# Ammonia's umbrella and the Si–O–Si bridge

Ammonia has two equivalent pyramidal shapes with a planar one between them. Two measurable quantities describe the path: the umbrella frequency, which reflects the curvature at the bottom of a well, and the splitting of levels by tunnelling, from which the barrier is inferred.

The Si–O–Si bridge of methylsilsesquioxane, the parent of a family of low-permittivity films, poses the same problem. Here the bent bridge is taken to lie 35° from straight, and three model potentials describe the bending. Their force constants are rough inputs, not fits to a film.

**What carries over.** Both paths join mirror-image wells, so a smooth potential must be level at the midpoint. How high it stands there depends on its shape. The simplest choice is a quartic, whose two parameters are used up by placing the minima at $\pm x_0$ and setting the curvature $K$ there. The barrier then follows:

$$B=\frac{Kx_0^2}{8}.$$

A spring in the angle gives $Kx_0^2/2$ instead. Compare the summits of the black and dashed curves: the wells have equal curvature at the bottom, yet the barriers differ fourfold.

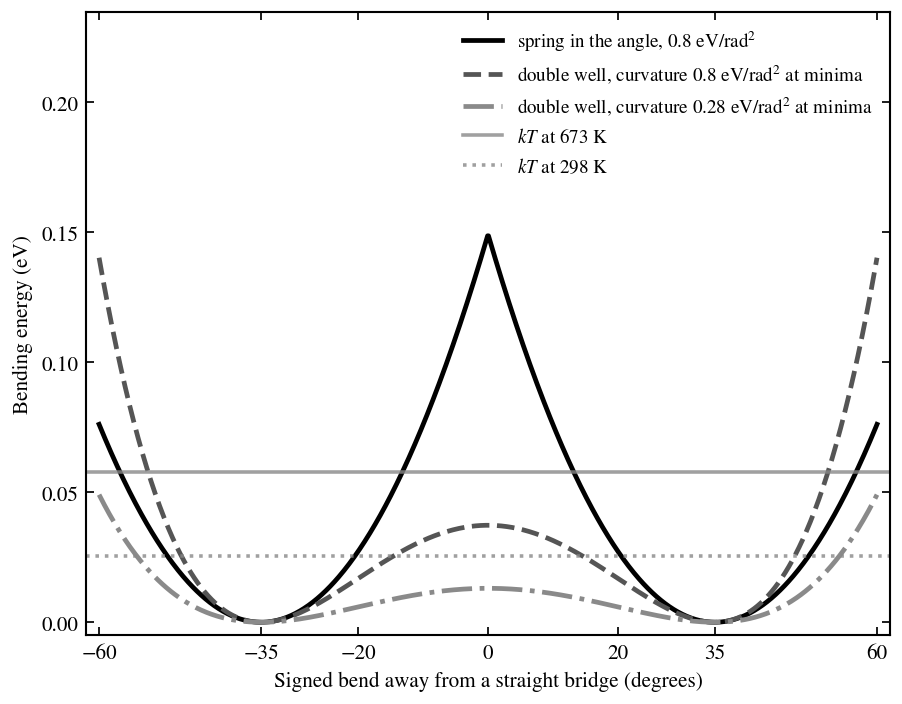

The quartic relation also runs backwards. With $x_0=0.611$ rad, $8/x_0^2=21.4$ rad$^{-2}$. Read the summit of the dash-dotted curve, multiply by this factor, and you recover the curvature in the legend. That summit has the magnitude known for disiloxane, H₃Si–O–SiH₃, where straightening costs of the order of 0.01 eV.

**What changes.** In ammonia the first excited umbrella levels still lie below the barrier, so frequency and barrier remain distinct pieces of information. For the bridge, test this on the energy axis. A curvature of 0.8 eV/rad² gives an isolated Si–O–Si unit a harmonic bending quantum of 0.0195 eV. The quantum scales as $\sqrt K$, so the softer well has

$$0.0195\sqrt{0.28/0.8}=0.0115\ \text{eV}.$$

One and a half quanta above the minimum, the first excited level would lie at 0.029 eV in the dashed well and 0.017 eV in the dash-dotted one. Mark each height against its own central hump: only one level stays below.

In the other well, the harmonic estimate has left the region where it holds. The lowest bending transition then no longer measures the curvature alone; it already carries information about the barrier, and the two quantities have to be fitted together from several levels.

The geometry differs too. Ammonia's two wells are separate along its umbrella coordinate. The bridge can bend in any direction around the Si···Si line, so the minima at −35° and +35° are two points on one ring. In a free molecule the oxygen can travel round this ring without ever crossing the hump; in a network, the neighbours may hinder it. The ring also shrinks to a point at the straight shape, which leaves few bridges there even when the barrier is low: about 3% within 10° of straight for the softer well at 298 K.